\section*{Equal-area construction for the fictive temperature}

\subsection*{Statement}

A glass-forming sample is kept at constant pressure, does no work other than expansion work, and neither crystallises nor changes its composition. Its molar enthalpy is taken to be a sum
\begin{equation}
H=H_g(T)+h ,
\label{eq:split}
\end{equation}
in which $H_g$ follows the temperature $T$ without delay and the structural part $h$ depends on the thermal history. The heat capacity at frozen structure, $C_g=dH_g/dT$, is then the same function of $T$ for every structural state. In the equilibrium liquid, undercooled or not, $h=h_{\mathrm{eq}}(T)$ and the heat capacity is $C_l$. The difference
\begin{equation}
\Delta C(T)=C_l-C_g=\frac{dh_{\mathrm{eq}}}{dT}
\label{eq:dC}
\end{equation}
is taken to be positive, and $h$ is taken to lie within the range of $h_{\mathrm{eq}}$. The fictive temperature $T_f$ is defined by
\begin{equation}
h=h_{\mathrm{eq}}(T_f).
\label{eq:def}
\end{equation}

The sample is heated at a rate $q>0$ from $T_1$, where it is a glass of fictive temperature $T_{f1}$, to $T_2$, where its fictive temperature is $T_{f2}$. The measured heat capacity $C_m(T)$ is the molar heat flow into the sample divided by $q$.

\textbf{General result.} If the scan ends in the equilibrium liquid, $T_{f2}=T_2$, then
\begin{equation}
\int_{T_{f1}}^{T_2}(C_l-C_g)\,dT=\int_{T_1}^{T_2}(C_m-C_g)\,dT ,
\label{eq:main}
\end{equation}
whatever the heating rate and the law of structural relaxation. This equation determines $T_{f1}$ uniquely.

For $T_1\le T_{f1}\le T_2$, let $C_s$ be the step curve that equals $C_g$ below $T_{f1}$ and $C_l$ above it. For any dividing temperature $T_x$ within the scan, \eqref{eq:main} is equivalent to the equality of two signed areas,
\begin{equation}
S_-\equiv\int_{T_1}^{T_x}(C_s-C_m)\,dT=\int_{T_x}^{T_2}(C_m-C_s)\,dT\equiv S_+ .
\label{eq:areas}
\end{equation}

If the scan ends out of equilibrium, solving \eqref{eq:main} for the lower limit on its left side yields a temperature $T^*$ in place of $T_{f1}$, with
\begin{equation}
\int_{T_{f1}}^{T^*}\Delta C\,dT=\int_{T_{f2}}^{T_2}\Delta C\,dT .
\label{eq:resid}
\end{equation}

\textbf{One-mode model.} Let the structure consist of independent copies of one overdamped harmonic mode, with the relaxation time
\begin{equation}
\tau(T)=\tau_r\,e^{-(T-T_r)/\theta},
\label{eq:tau}
\end{equation}
where $\tau_r$ is its value at a reference temperature $T_r$ and $\theta>0$ is a constant. Then $\Delta C$ is constant and the heating curve is
\begin{equation}
C_m-C_g=\Delta C\,u\,e^{-u}\,[\mathrm{Ei}(u)+B],\qquad u=\frac{\theta}{q\,\tau(T)} .
\label{eq:curve}
\end{equation}
Here $\mathrm{Ei}(u)$ is the principal value of $\int_{-\infty}^{u}e^{w}\,dw/w$, and the constant $B$ carries the thermal history. With $u_2=u(T_2)$, the construction applied to this curve gives
\begin{equation}
T^*=T_{f1}+\theta\,e^{-u_2}[\mathrm{Ei}(u_2)+B].
\label{eq:Tstar}
\end{equation}
The last term equals the lag $T_2-T_{f2}$ and tends to zero as $u_2\to\infty$.

\subsection*{Proof of the general result}

At constant pressure the first law equates the heat absorbed to the change in enthalpy, so $C_m=dH/dT$ along the scan. Equations \eqref{eq:split}--\eqref{eq:def} and the chain rule give
\begin{equation}
C_m-C_g=\Delta C(T_f)\,\frac{dT_f}{dT}.
\label{eq:chain}
\end{equation}
The right side is the derivative of $h_{\mathrm{eq}}(T_f)$ along the scan. Its integral is fixed by the end states, whether or not $T_f$ varies monotonically:
\begin{equation}
\int_{T_1}^{T_2}(C_m-C_g)\,dT=h_{\mathrm{eq}}(T_{f2})-h_{\mathrm{eq}}(T_{f1})=\int_{T_{f1}}^{T_{f2}}\Delta C\,dT .
\label{eq:balance}
\end{equation}
Setting $T_{f2}=T_2$ proves \eqref{eq:main}. Since $\Delta C>0$, the left side of \eqref{eq:main} decreases strictly with its lower limit, and the solution is unique.

The left side of \eqref{eq:main} is also the integral of $C_s-C_g$ from $T_1$ to $T_2$. Hence the integral of $C_m-C_s$ over the scan vanishes, and splitting it at $T_x$ gives \eqref{eq:areas}.

For $T_{f2}\ne T_2$, the definition of $T^*$ and \eqref{eq:balance} give
\begin{equation}
h_{\mathrm{eq}}(T_2)-h_{\mathrm{eq}}(T^*)=h_{\mathrm{eq}}(T_{f2})-h_{\mathrm{eq}}(T_{f1}),
\end{equation}
which rearranges to \eqref{eq:resid}.

\subsection*{Solution of the one-mode model}

\textbf{Equation of motion.} The mode is a classical coordinate $y$ with potential energy $\kappa y^2/2$, constant stiffness $\kappa$ and a friction coefficient $\zeta(T)$ that depends on the temperature alone. Its probability density obeys the Smoluchowski equation
\begin{equation}
\frac{\partial P}{\partial t}=\frac{1}{\zeta}\,\frac{\partial}{\partial y}\left(\kappa yP+k_BT\,\frac{\partial P}{\partial y}\right).
\label{eq:smol}
\end{equation}
A normalised Gaussian of zero mean and variance $s$ satisfies $yP=-s\,\partial P/\partial y$ and $\partial P/\partial s=\tfrac12\,\partial^2P/\partial y^2$. Both sides of \eqref{eq:smol} are then multiples of $\partial^2P/\partial y^2$, and the Gaussian is a solution provided that
\begin{equation}
\frac{ds}{dt}=\frac{2}{\zeta}\,(k_BT-\kappa s).
\label{eq:var}
\end{equation}
A mode that starts in equilibrium therefore stays Gaussian, with mean energy $\kappa s/2$.

Let there be $n$ copies of the mode per atom, and let them cause no change of volume. Per mole of atoms, $h=nN_A\kappa s/2$, and the equilibrium variance $s=k_BT/\kappa$ gives $h_{\mathrm{eq}}=nRT/2$, with $R=N_Ak_B$. Definition \eqref{eq:def} yields $T_f=\kappa s/k_B$, and \eqref{eq:var} becomes
\begin{equation}
\frac{dT_f}{dt}=-\frac{\delta}{\tau},\qquad \delta=T_f-T,\qquad \tau=\frac{\zeta}{2\kappa},\qquad \Delta C=\frac{nR}{2}.
\label{eq:kin}
\end{equation}
The friction is assumed to vary with temperature so that $\tau$ has the form \eqref{eq:tau}.

\textbf{Cooling and ageing.} The liquid is cooled at a rate of magnitude $q_c$ to the ageing temperature $T_a$, held there for a time $t_a$, and cooled at the same rate to $T_1$. Subscripts $a$, $1$ and $2$ on $u$, $v$ and $\tau$ denote values at $T_a$, $T_1$ and $T_2$. The variable $v=\theta/(q_c\tau)$ obeys $dv/dT=v/\theta$, so on cooling \eqref{eq:kin} reads
\begin{equation}
\frac{d\delta}{dv}=\delta-\frac{\theta}{v},\qquad\text{with the solution}\qquad \delta=\theta\,e^{v}\,[E_1(v)+K].
\label{eq:cool}
\end{equation}
Here $E_1(v)=\int_v^\infty e^{-w}\,dw/w$ and $K$ is a constant. The equilibrium start is taken in the limit $v\to\infty$, which makes $K=0$ on the first leg.

The hold multiplies $\delta$ by $e^{-t_a/\tau_a}$. On the second leg, therefore, $K=-fE_1(v_a)$ with $f=1-e^{-t_a/\tau_a}$, and the glass reaches $T_1$ with
\begin{equation}
T_{f1}=T_1+\theta\,e^{v_1}\,[E_1(v_1)-fE_1(v_a)].
\label{eq:Tf1}
\end{equation}

\textbf{Heating.} In terms of $u=\theta/(q\tau)$, equation \eqref{eq:kin} reads
\begin{equation}
\frac{d\delta}{du}=-\delta-\frac{\theta}{u},\qquad\text{with the solution}\qquad \delta=-\theta\,e^{-u}\,[\mathrm{Ei}(u)+B].
\label{eq:heat}
\end{equation}
The initial value $\delta_1=T_{f1}-T_1$ fixes
\begin{equation}
B=-\mathrm{Ei}(u_1)-e^{u_1}\,\frac{T_{f1}-T_1}{\theta}.
\label{eq:B}
\end{equation}
Inserting $dT_f/dT=-u\delta/\theta$ into \eqref{eq:chain} proves \eqref{eq:curve}. It also shows that $C_m<C_g$ as long as $T_f>T$; this part of the scan enters the area with a negative sign.

For small arguments, $E_1(v)\to-\gamma-\ln v$ and $\mathrm{Ei}(u)\to\gamma+\ln u$, where $\gamma$ is Euler's constant. In the limit $u_1,v_1\to0$, in which the mode is frozen at $T_1$, equations \eqref{eq:Tf1} and \eqref{eq:B} reduce to
\begin{equation}
T_{f1}=T_r+\theta\left[\ln\frac{q_c\tau_r}{\theta}-\gamma-fE_1(v_a)\right],\qquad B=\ln\frac{q}{q_c}+fE_1(v_a).
\label{eq:frozen}
\end{equation}

\textbf{Area under the curve.} Since $dT=\theta\,du/u$, the area between \eqref{eq:curve} and the glass line is
\begin{equation}
\begin{aligned}
A&=\int_{T_1}^{T_2}(C_m-C_g)\,dT=\Delta C\,\theta\int_{u_1}^{u_2}e^{-u}\,[\mathrm{Ei}(u)+B]\,du\\
&=\Delta C\,\theta\,\Big[\ln u-e^{-u}\,[\mathrm{Ei}(u)+B]\Big]_{u_1}^{u_2}.
\end{aligned}
\end{equation}
The logarithm contributes $\theta\ln(u_2/u_1)=T_2-T_1$. By \eqref{eq:heat}, the second term contributes $\delta_2-\delta_1$, where $\delta_2=T_{f2}-T_2$. Thus
\begin{equation}
A=\Delta C\,(T_2-T_{f1}+\delta_2).
\label{eq:A}
\end{equation}
For constant $\Delta C$ the construction gives $T^*=T_2-A/\Delta C=T_{f1}-\delta_2$, which is \eqref{eq:Tstar}. For large $u$, $e^{-u}\,\mathrm{Ei}(u)$ is asymptotic to $1/u$, so the lag $-\delta_2$ is asymptotic to $\theta/u_2=q\tau_2$ and tends to zero.

Choose $T_x$ above $T_{f1}$ at a crossing of $C_m$ and $C_l$. There $dT_f/dT=1$, so $\delta=-q\tau(T_x)$. Integrating \eqref{eq:chain} on either side of $T_x$ gives the two areas of \eqref{eq:areas}:
\begin{equation}
S_-=\Delta C\,q\,\tau(T_x),\qquad S_+=\Delta C\,[\,q\,\tau(T_x)+\delta_2\,].
\label{eq:S}
\end{equation}
They become equal as the lag vanishes.

\textbf{Ageing peak.} Take an aged glass and an unaged one, marked by the superscript $0$, with the same $q_c$, $q$ and $T_1$. Their enthalpies at $T_1$ differ by $\Delta H=\Delta C\,(T_{f1}^0-T_{f1})$. Equations \eqref{eq:curve} and \eqref{eq:B} give
\begin{equation}
C_m-C_m^0=\frac{\Delta H}{\theta}\,u\,e^{u_1-u},\qquad \int_{T_1}^{T_2}(C_m-C_m^0)\,dT=\Delta H\,\big(1-e^{u_1-u_2}\big).
\label{eq:diff}
\end{equation}
In this model the difference curve peaks at $u=1$, that is at $T_r+\theta\ln(q\tau_r/\theta)$, for every ageing time. Its area tends to $\Delta H$ as $u_2\to\infty$, at any heating rate.

By \eqref{eq:cool}, the heat released during the hold is $Q_a=\Delta C\,\theta f e^{v_a}E_1(v_a)$. Comparison with \eqref{eq:Tf1} gives $\Delta H=Q_a\,e^{v_1-v_a}$. The exponential is the factor by which the difference between two solutions of \eqref{eq:kin} decays during the cooling from $T_a$ to $T_1$.

\subsection*{Numbers for a model chalcogenide glass}

The assumed parameters are $n=3$, $T_r=450$ K, $\tau_r=100$ s and $\theta=6$ K, so that $\Delta C=12.5$ J/(mol K). All results below belong to this model and are not data for As$_2$Se$_3$ or any other compound. No value of $C_g$ is needed, because it cancels from the areas.

The liquid is cooled at $q_c=0.1$ K/s and aged at $T_a=425$ K, where $\tau_a=6450$ s. The scans run from $T_1=300$ K to $T_2=490$ K. Runs I to III differ in ageing time, and run IV repeats run III with faster heating.

In the table, $T_{f1}$ comes from the history through \eqref{eq:Tf1}, and $B$ from \eqref{eq:B}. The maximum of \eqref{eq:curve} lies at the temperature $T_p$ at which its derivative vanishes, $(u-1)\,e^{-u}[\mathrm{Ei}(u)+B]=1$. The area $A$ is obtained by numerical quadrature of \eqref{eq:curve}, $T^*$ from that area, and the lag from \eqref{eq:heat}.

\begin{center}
\begin{tabular}{lcccc}
\hline
Run & I & II & III & IV\\
\hline
$t_a$ (s) & 0 & 5000 & 100000 & 100000\\
$q$ (K/s) & 0.2 & 0.2 & 0.2 & 0.8\\
$T_{f1}$ (K) & 449.602 & 436.302 & 424.944 & 424.944\\
$B$ & 0.693 & 2.910 & 4.803 & 6.189\\
$T_p$ (K) & 463.1 & 461.0 & 460.0 & 467.8\\
$(C_m-C_g)/\Delta C$ at $T_p$ & 1.60 & 2.13 & 2.72 & 3.18\\
$A$ (J/mol) & 503.5 & 669.4 & 811.0 & 810.1\\
$T^*$ (K) & 449.627 & 436.327 & 424.970 & 425.048\\
$T^*-T_{f1}$ (K) & 0.0256 & 0.0256 & 0.0256 & 0.1036\\
$T_2-T_{f2}$ (K) & 0.0256 & 0.0256 & 0.0256 & 0.1036\\
\hline
\end{tabular}
\end{center}

From run I to run III, ageing lowers the fictive temperature by 24.66 K and raises the maximum of the curve. The enthalpy difference between these two glasses is $\Delta H=307.5$ J/mol, and the heat released during the hold is $Q_a=310.4$ J/mol.

In run III the curve crosses the liquid line at $T_x=450.0$ K. Equation \eqref{eq:S} gives $S_-=249.46$ J/mol and $S_+=249.14$ J/mol. Their difference, 0.32 J/mol, is $\Delta C$ times the lag.

The heating curves of the four runs are compared below with the step curve $C_s$ of runs III and IV, which rises at $T_{f1}=424.9$ K from the glass line, at 0 on this scale, to the liquid line, at 1. At $q=0.2$ K/s ageing raises the maximum, and heating the most aged glass at 0.8 K/s instead moves it to a higher temperature. For run III, $S_-$ is the area by which the curve falls short of the step below $T_x$ and $S_+$ is the area by which it overshoots above; in run IV both areas are larger, but they still balance up to $\Delta C$ times the lag.

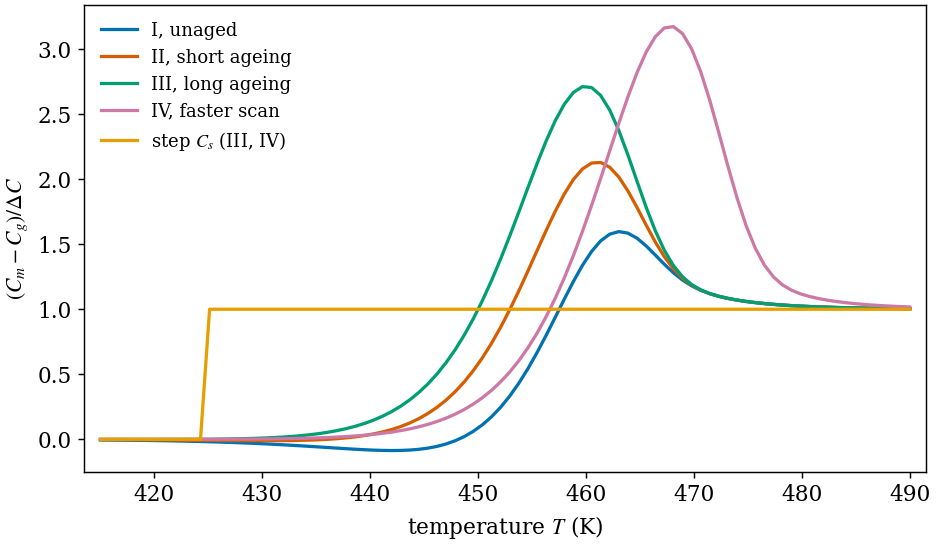

\subsection*{Comparison with the general statement}

For constant $\Delta C$, the general relation \eqref{eq:resid} reduces to $T^*-T_{f1}=T_2-T_{f2}$. The model reproduces it in closed form in \eqref{eq:Tstar} and numerically in the last two rows of the table. As the lag vanishes, \eqref{eq:A} becomes \eqref{eq:main}.

Runs III and IV start from the same glass. The faster scan moves the maximum up by 7.8 K, but it changes $T^*$ by 0.078 K, the difference of the two lags. The position of the maximum therefore depends on the scan, while the area of a scan that ends in equilibrium is fixed by the initial glass and $T_2$.

In the model, $T_f$ fixes the whole distribution of $y$, which is the Boltzmann distribution at $T_f$. The general proof uses neither this property nor the rate law \eqref{eq:kin}. Under the premises \eqref{eq:split}--\eqref{eq:def}, two glasses with the same enthalpy at $T_1$ give the same area on heating into the equilibrium liquid at $T_2$, even if their structures and their curves $C_m(T)$ differ.